\section*{Bragg--Williams theory of B2 ordering in a model $\beta$-brass}

\subsection*{Problem}

A model of $\beta$-brass consists of $N$ atoms on a rigid body-centred cubic lattice without vacancies, each site having $z=8$ nearest neighbours. A fraction $x=0.46$ of the atoms is Zn (species B) and the rest is Cu (species A). The energy is a sum of constant energies $e_{AA}$, $e_{BB}$ and $e_{AB}$ over the nearest-neighbour bonds, and the ordering energy per bond is defined as
\begin{equation}
V=\tfrac12\,(e_{AA}+e_{BB})-e_{AB}.
\label{eq:V}
\end{equation}
Take the assumed value $V=16$~meV. The numbers that follow from it belong to the model and are not measured properties of brass.

Work at large $N$ and in the Bragg--Williams approximation: sites are occupied independently, with one Zn probability for the cube corners and another for the cube centres. Entropies and heat capacities are configurational and are taken at fixed composition. Boltzmann's constant is $k=0.08617$~meV/K. Molar values refer to one mole of atoms, with $N_{\mathrm A}k=8.314$~J/(mol\,K).

\begin{enumerate}
\item[(a)] Derive the free energy per atom as a function of the long-range order parameter.
\item[(b)] Find the temperature $T_c$ of the transition between the disordered (A2) and the ordered (B2) phase. Show that order sets in continuously and that the alloy does not separate into two compositions.
\item[(c)] Find the order parameter near $T_c$, and the occupation of both sublattices at $T_1=600$~K.
\item[(d)] Find the jump of the heat capacity at $T_c$, and the heat capacity at $T_1$.
\item[(e)] Find the energy and entropy absorbed between $T=0$ and $T_c$. Compare the results with those for $x=1/2$ at the same $V$.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) The free energy}

\paragraph{Why three bond energies reduce to one.}
Let $N_{AA}$, $N_{BB}$ and $N_{AB}$ count the bonds of each kind. Every atom carries $z$ bond ends, so $2N_{AA}+N_{AB}=zN(1-x)$ and $2N_{BB}+N_{AB}=zNx$. Eliminating the like bonds from the energy and using \eqref{eq:V} gives
\begin{equation}
E=\frac{zN}{2}\bigl[(1-x)\,e_{AA}+x\,e_{BB}\bigr]-V N_{AB}.
\label{eq:E}
\end{equation}
The first term is fixed by the composition. A rearrangement that creates one more unlike bond lowers the energy by $V$, so positive $V$ favours order.

\paragraph{Why the order parameter cannot reach one.}
Call the corner sublattice $\alpha$ and the centre sublattice $\beta$. Each has $N/2$ sites, and every bond joins an $\alpha$ site to a $\beta$ site. Their Zn fractions must average to $x$, so we write
\begin{equation}
x_\alpha=x+\frac{\eta}{2},\qquad x_\beta=x-\frac{\eta}{2},\qquad \eta=x_\alpha-x_\beta .
\label{eq:eta}
\end{equation}
The A2 phase has $\eta=0$ and the B2 phase has $\eta\neq0$. Interchanging the sublattices reverses $\eta$, and interchanging the names of the species turns $x$ into $1-x$ without changing $V$. It therefore suffices to treat $\eta\ge0$ and $0<x\le1/2$. The condition $x_\beta\ge0$ then requires $\eta\le2x=0.92$: there is too little Zn to fill the $\alpha$ sublattice.

\paragraph{Where the approximation enters.}
Equation \eqref{eq:E} holds for any arrangement. Independence of the sites is used in counting $N_{AB}$. With the abbreviation $p=x(1-x)$, each of the $zN/2$ bonds is unlike with probability
\begin{equation}
x_\alpha(1-x_\beta)+x_\beta(1-x_\alpha)=2p+\frac{\eta^2}{2}.
\end{equation}
The energy per atom is thus
\begin{equation}
u=u_0-\frac{zV}{4}\,\eta^2,\qquad
u_0=\frac z2\bigl[(1-x)\,e_{AA}+x\,e_{BB}\bigr]-zVp .
\label{eq:u}
\end{equation}

\paragraph{Why the entropy carries a factor one half.}
Define $g(q)=q\ln q+(1-q)\ln(1-q)$. By Stirling's formula, the logarithm of the number of ways to fill $N/2$ sites with a Zn fraction $q$ is $-(N/2)\,g(q)$. The numbers of ways for the two sublattices multiply, so the entropy and the free energy per atom are
\begin{equation}
s=-\frac k2\bigl[g(x_\alpha)+g(x_\beta)\bigr],
\label{eq:s}
\end{equation}
\begin{equation}
f=u-Ts=u_0-\frac{zV}{4}\,\eta^2+\frac{kT}{2}\bigl[g(x_\alpha)+g(x_\beta)\bigr].
\label{eq:f}
\end{equation}
Equilibrium is the minimum of $f$ over $\eta$ at fixed $x$ and $T$.

\subsubsection*{(b) The transition line}

\paragraph{The derivative, written out.}
Since $g'(q)=\ln[q/(1-q)]$, and $x_\alpha$ and $x_\beta$ change with $\eta$ at the rates $+1/2$ and $-1/2$,
\begin{equation}
\frac{\partial f}{\partial\eta}=\frac12\bigl[kT\Lambda(\eta)-zV\eta\bigr],
\label{eq:df}
\end{equation}
where
\begin{equation}
\Lambda(\eta)=\frac12\ln\frac{x_\alpha(1-x_\beta)}{x_\beta(1-x_\alpha)}
=\operatorname{artanh}\frac{\eta}{2x}+\operatorname{artanh}\frac{\eta}{2(1-x)} .
\label{eq:Lam}
\end{equation}
The first inverse hyperbolic tangent comes from the ratio $x_\alpha/x_\beta$ and the second from $(1-x_\beta)/(1-x_\alpha)$. The free energy is stationary when
\begin{equation}
kT\,\Lambda(\eta)=zV\eta .
\label{eq:sc}
\end{equation}

\paragraph{Why no jump can precede the instability.}
The curvature of $f$ at $\eta=0$ does not settle whether a deeper minimum lies at finite $\eta$. The full series of \eqref{eq:Lam}, which converges for $\eta<2x$, does:
\begin{equation}
\begin{aligned}
\frac{\Lambda}{\eta}&=\sum_{n=0}^{\infty}\frac{\eta^{2n}}{2n+1}
\left[\frac{1}{(2x)^{2n+1}}+\frac{1}{(2-2x)^{2n+1}}\right]\\
&=\frac{1}{2p}+\frac{1-3p}{24p^3}\,\eta^2+O(\eta^4).
\end{aligned}
\label{eq:series}
\end{equation}
The second line uses $x^3+(1-x)^3=1-3p$. Every coefficient is positive, so $\Lambda/\eta$ rises strictly from $1/(2p)$ at $\eta=0$, and by \eqref{eq:Lam} it diverges as $\eta\to2x$.

If $kT/(2p)\ge zV$, the derivative \eqref{eq:df} is positive for all $\eta>0$, and the minimum is at $\eta=0$. If $kT/(2p)<zV$, the derivative changes sign once, from negative to positive, and that root is the global minimum. The boundary between the two cases is the A2--B2 line,
\begin{equation}
\boxed{kT_c=2zV\,x(1-x).}
\label{eq:Tc}
\end{equation}
The root is the point where the rising function $\Lambda/\eta$ equals $zV/(kT)$. It therefore tends to $2x$ as $T\to0$ and falls continuously to zero as $T\to T_c$. For the given alloy $p=0.2484$ and $zV=128$~meV, so
\begin{equation}
T_c=\frac{2\times 128\ \mathrm{meV}\times 0.2484 }{ 0.08617\ \mathrm{meV/K} }
= 737.9\ \mathrm{K}.
\end{equation}

\paragraph{Why the line does not open into a two-phase field.}
So far the composition has been held uniform. Separation into two compositions cannot lower the free energy if $f$, minimised over $\eta$, is convex in $x$. To test this, take $x_\alpha$ and $x_\beta$ as the variables. Apart from linear terms, the energy \eqref{eq:u} is $zVx_\alpha x_\beta$. With $p_\alpha=x_\alpha(1-x_\alpha)$ and $p_\beta=x_\beta(1-x_\beta)$, the matrix of second derivatives of $f$ is
\begin{equation}
H=\begin{pmatrix} kT/(2p_\alpha) & zV\\ zV & kT/(2p_\beta)\end{pmatrix}.
\end{equation}
The identity $\eta=x_\alpha(1-x_\beta)-x_\beta(1-x_\alpha)$ and the definition \eqref{eq:Lam} give $\eta=2\sqrt{p_\alpha p_\beta}\,\sinh\Lambda$. In the ordered phase \eqref{eq:sc} supplies $kT=zV\eta/\Lambda$, and hence
\begin{equation}
\det H=(zV)^2\left[\left(\frac{\sinh\Lambda}{\Lambda}\right)^2-1\right]>0 .
\end{equation}
The diagonal elements are positive too, so $H$ is positive definite and the minimised free energy curves upward in $x$. In the disordered phase its curvature is $2zV+kT/p$, again positive. Its slope is continuous across the line because $\eta$ is. The minimised free energy is therefore convex at all compositions, and for $V>0$ the model has no two-phase field.

\subsubsection*{(c) The order parameter}

\paragraph{The square-root law and its amplitude.}
Dividing \eqref{eq:sc} by $\eta$ and inserting \eqref{eq:series} and \eqref{eq:Tc} gives
\begin{equation}
\frac{T_c}{T}=1+\frac{1-3p}{12p^2}\,\eta^2+O(\eta^4).
\end{equation}
The coefficient of $\eta^2$ is positive because $p\le1/4$, so the series can be inverted. With $\tau=1-T/T_c$ small and positive,
\begin{equation}
\eta^2=D\,\tau+O(\tau^2),\qquad D=\frac{12p^2}{1-3p}.
\label{eq:amp}
\end{equation}
The order parameter grows as $\tau^{1/2}$ at every composition, with an amplitude that depends on $x$. Here $D=2.906$.

\paragraph{When the hyperbolic tangent law applies.}
At $x=1/2$ the two terms of \eqref{eq:Lam} coincide, so $\Lambda=2\operatorname{artanh}\eta$, while \eqref{eq:Tc} gives $zV=2kT_c$. Equations \eqref{eq:sc} and \eqref{eq:amp} become
\begin{equation}
\eta=\tanh\frac{\eta T_c}{T},\qquad
\eta^2\simeq3\left(1-\frac{T}{T_c}\right)\quad\text{near }T_c .
\label{eq:tanh}
\end{equation}
Inserting the $T_c$ of an off-stoichiometric alloy does not extend this law to $x<1/2$: its ordered solution tends to $1$ as $T\to0$, beyond the bound $2x$. For the given alloy we must solve \eqref{eq:sc}.

The temperature is varied in the figure at fixed $V=16$~meV to show the equilibrium order parameter for $x=0.46$ and for $x=1/2$, together with the square-root law \eqref{eq:amp} for the given alloy. The two alloys lose their order at nearly the same temperature, 737.9 and 742.7~K respectively, but on cooling they approach different limits, $2x=0.92$ and $1$. The square-root law follows the full solution close to $T_c$ and increasingly overestimates it at lower temperatures.

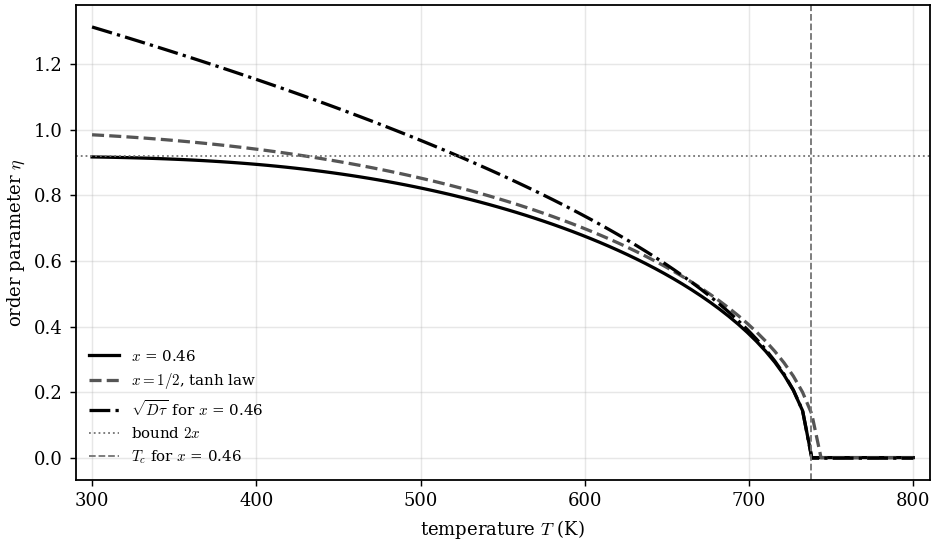

\paragraph{The occupations at $T_1$.}
The thermal energy is $kT_1=51.70$~meV, so \eqref{eq:sc} reads
\begin{equation}
\operatorname{artanh}\frac{\eta}{ 0.92 }+\operatorname{artanh}\frac{\eta}{ 1.08 }= 2.476\,\eta .
\end{equation}
Its nonzero root, found numerically, is $\eta=0.676$. By \eqref{eq:eta},
\begin{equation}
x_\alpha= 0.798,\qquad x_\beta= 0.122.
\end{equation}
Cu occupies a fraction $0.202$ of the $\alpha$ sites, and Zn a fraction $0.122$ of the $\beta$ sites. These two antisite fractions differ by $1-2x=0.08$ at every temperature. At $T_1$ we have $\tau=0.187$, and the leading term of \eqref{eq:amp} would give $\eta=0.737$, too high by 9.0 percent.

\paragraph{What the equilibrium condition balances.}
Exchanging a Zn atom on $\alpha$ with a Cu atom on $\beta$ lowers $\eta$ by $4/N$. By \eqref{eq:u} this costs an energy $2zV\eta$ at large $N$. Exponentiating \eqref{eq:sc} gives
\begin{equation}
\frac{x_\beta(1-x_\alpha)}{x_\alpha(1-x_\beta)}=\exp\left(-\frac{2zV\eta}{kT}\right),
\end{equation}
the law of mass action for antisite pairs, with a formation energy that shrinks as the order is lost. At $T_1$ that energy is $173$~meV. Its Boltzmann factor is $0.0352$, equal to the ratio formed from the occupations above.

\subsubsection*{(d) The heat capacity}

\paragraph{Why there is a jump but no latent heat.}
The energy \eqref{eq:u} and the entropy \eqref{eq:s} are continuous at $T_c$ because $\eta$ is, so there is no latent heat. The heat capacity per atom is
\begin{equation}
c=\frac{du}{dT}=-\frac{zV}{4}\,\frac{d\eta^2}{dT}.
\label{eq:c}
\end{equation}
Above $T_c$ the energy stays at $u_0$ and $c=0$. Just below $T_c$, equation \eqref{eq:amp} gives $d\eta^2/dT=-D/T_c$, and \eqref{eq:Tc} gives $zV/T_c=k/(2p)$. On cooling through $T_c$ the heat capacity therefore jumps by
\begin{equation}
\boxed{\Delta c=\frac{kD}{8p}=\frac{3k}{2}\,\frac{x(1-x)}{1-3x(1-x)}.}
\label{eq:jump}
\end{equation}
A continuous entropy with a finite jump in $c$ makes the transition second order along the whole line. The ordering energy has cancelled, so the jump does not depend on the assumed $V$. At $x=1/2$ it is $3k/2$ per atom. For the given alloy it is $1.462\,k$ per atom, or $12.16$~J/(mol\,K).

\paragraph{Away from the transition.}
Differentiating \eqref{eq:sc} with respect to $T$ gives $k\Lambda=(zV-kT\Lambda')\,d\eta/dT$, where $\Lambda'=d\Lambda/d\eta$. Substituting this in \eqref{eq:c} and eliminating $kT$ with \eqref{eq:sc} leaves
\begin{equation}
c=\frac k2\,\frac{\eta\Lambda^2}{\eta\Lambda'-\Lambda},\qquad
\Lambda'=\frac14\left(\frac1{p_\alpha}+\frac1{p_\beta}\right).
\end{equation}
At $T_1$ the occupations give $\Lambda=1.673$ and $\Lambda'=3.883$. Thus $c=0.994\,k$ per atom, or $8.27$~J/(mol\,K).

\subsubsection*{(e) Totals and the effect of composition}

\paragraph{The areas under the heat-capacity curve.}
The integrals of $c$ and $c/T$ from $T=0$ to $T_c$ are differences of $u$ and $s$ between the states $\eta=2x$ and $\eta=0$. In the first state $x_\alpha=2x$ and $x_\beta=0$. Since $g(0)=0$, equations \eqref{eq:u} and \eqref{eq:s} give
\begin{equation}
\Delta u=zVx^2,\qquad
\Delta s=-k\,g(x)+\frac k2\,g(2x).
\label{eq:totals}
\end{equation}
Numerically, $\Delta u=27.1$~meV per atom, or $2.61$~kJ/mol. The entropy rises from $1.16$ to $5.74$~J/(mol\,K), so $\Delta s=4.58$~J/(mol\,K). The entropy left at $T=0$ is that of the excess Cu atoms, which the approximation distributes at random over the $\alpha$ sites.

\paragraph{Which results feel the missing zinc.}
Put $\delta=1-2x$, so that $p=(1-\delta^2)/4$. The quantities that describe the transition become
\begin{equation}
kT_c=\frac{zV}{2}(1-\delta^2),\qquad
D=\frac{3(1-\delta^2)^2}{1+3\delta^2},\qquad
\Delta c=\frac{3k}{2}\,\frac{1-\delta^2}{1+3\delta^2}.
\end{equation}
All three change at second order in $\delta$. The saturation value $\eta=1-\delta$ and the energy $\Delta u=zV(1-\delta)^2/4$ change at first order. The entropy left at $T=0$ is $-kg(\delta)/2=(k\delta/2)(1-\ln\delta)+O(\delta^2)$, which has an infinite slope at $\delta=0$. The formulas above give the following values at the same $V$.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $x=0.46$ & $x=1/2$\\
\hline
$T_c$ (K) & 737.9 & 742.7\\
$D$ & 2.906 & 3\\
$\Delta c$ (J/(mol\,K)) & 12.16 & 12.47\\
$\eta$ at $T_1$ & 0.676 & 0.699\\
$\eta$ at $T=0$ & 0.92 & 1\\
$\Delta u$ (kJ/mol) & 2.61 & 3.09\\
$\Delta s$ (J/(mol\,K)) & 4.58 & 5.76\\
\hline
\end{tabular}
\end{center}

With $\delta=0.08$, the model's transition temperature lies 0.64 percent below its stoichiometric value and the heat-capacity jump 2.5 percent below $3k/2$. The energy of disordering is reduced by 15 percent, and the entropy of disordering falls 21 percent short of $k\ln2$ per atom.